# One electron, two sites and a turning spin

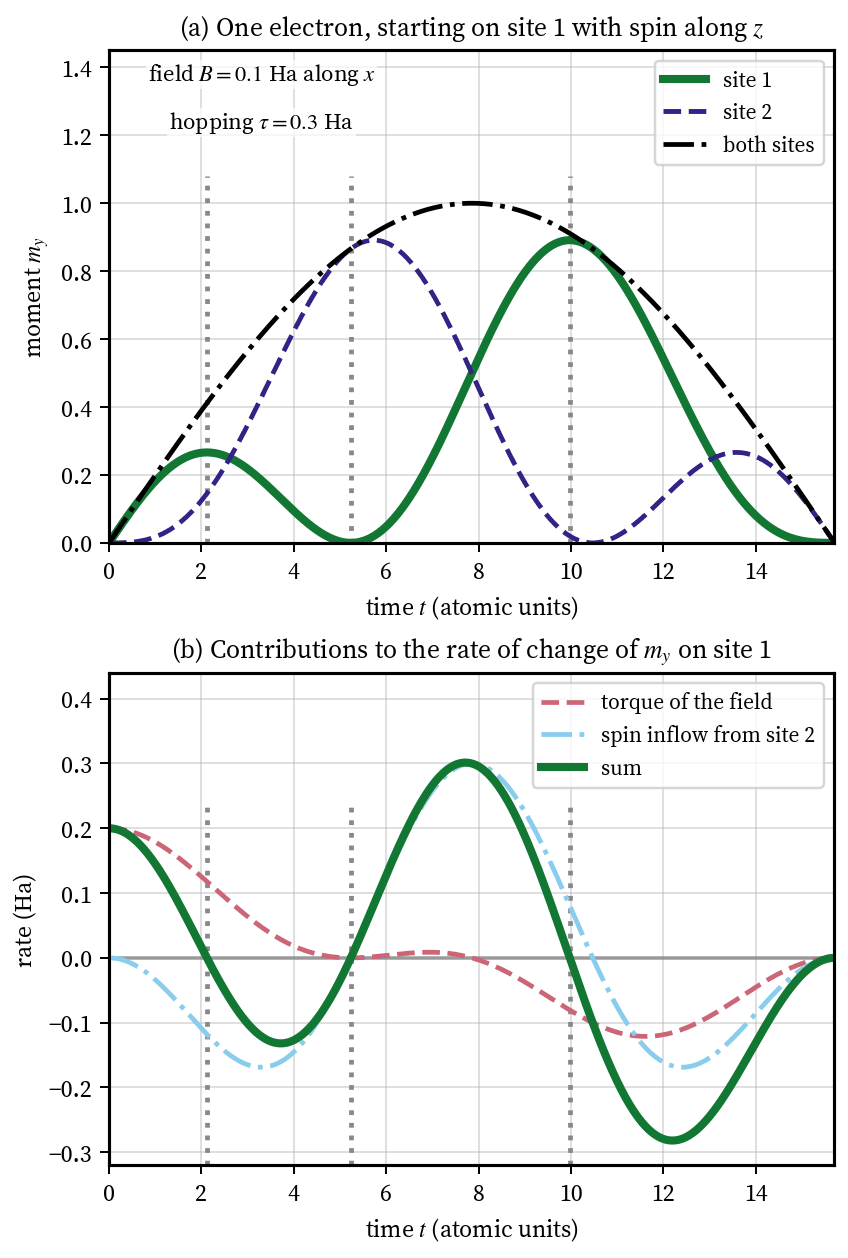

A single electron can hop between two sites while a magnetic field, equal on both, turns its spin. This is an exactly solved model, with a field far stronger than any laboratory magnet. The moment $m_y$ is the spin's component along $y$, scaled so that a fully aligned electron counts as 1. Each site's share is weighted by the probability of finding the electron there.

**1. The black curve in (a) is one smooth arch.**
It follows the whole electron, wherever it is. The spin starts along $z$, points fully along $y$ at the top of the arch, and has turned to $-z$ at the right edge. Hopping leaves no ripple on the arch, because it carries the spin across without turning it.

**2. At the second dotted line, the green curve touches zero while the black one is high.**
The spin has a large $y$ component, but site 1 has none of it. Look at which curve meets the black one there: the electron is entirely on site 2. In general, green height divided by black height gives the probability of finding the electron on site 1.

**3. At the right edge, every curve in (a) reaches zero, yet the electron can still be located.**
Just before the edge, one coloured curve merges with the black one while the other lies flat on the axis. The merging curve names the site. Counting crossings between the sites gives the same answer: one takes about 5.2 atomic units of time, so the 15.7 units shown hold three, and an odd number leaves the electron on the site where it didn't start.

**4. At the first dotted line, green peaks although black is still climbing.**
The field is still turning the spin towards $y$, so something must be removing moment from site 1. Panel (a) lets us predict how much. Green is about 0.27 and black about 0.41, so the probability for site 1 is $0.27/0.41\approx0.66$. The spin has unit length and stays in the $yz$ plane, so its $z$ component is $\sqrt{1-0.41^2}\approx0.91$. The field's torque contributes $2B$ times the $z$ moment on the site:

$$2\times0.1\times0.66\times0.91\approx0.12\ \text{Ha}.$$

Check this against the salmon curve in (b), then look straight down to the light blue one. It lies equally far below zero: a negative inflow, which means that spin is leaving with the electron. The peak marks a balance between two active processes.

**5. At the second line, the rate is zero for a different reason.**
Here both contributions vanish separately. The torque has no moment on site 1 to act on, and the flow between the sites is just reversing. Afterwards the light blue curve is positive, as the electron starts to come back.

**6. Near $t=7.9$, site 1 gains $m_y$ almost as fast as it ever does, with no help from the field.**
The salmon curve crosses zero here, directly below the top of the black arch. A spin pointing exactly along $y$ has no $z$ component left for the field to turn into $y$. The green and dark blue curves cross at the same moment, so the electron is equally likely to be on either site. The whole rise on site 1 is delivery: spin that was turned earlier, partly while the electron was on site 2, is now arriving.

**7. At the third line, the balance returns with its roles exchanged.**
Compare the signs in (b) with those at the first line. The electron is still arriving, but its spin has turned past $y$, so the field now reduces $m_y$. This is why green peaks slightly before the electron has fully returned, which happens where the dark blue curve next touches zero.

**8. Adding the sites removes the traffic.**
Whatever flows into site 1 flows out of site 2, so the light blue contribution cancels in the total. The slope of the black curve therefore measures the field's torque alone. The slope of the green curve can't do that: a local moment may grow quickly where no torque acts, or stand still where one does.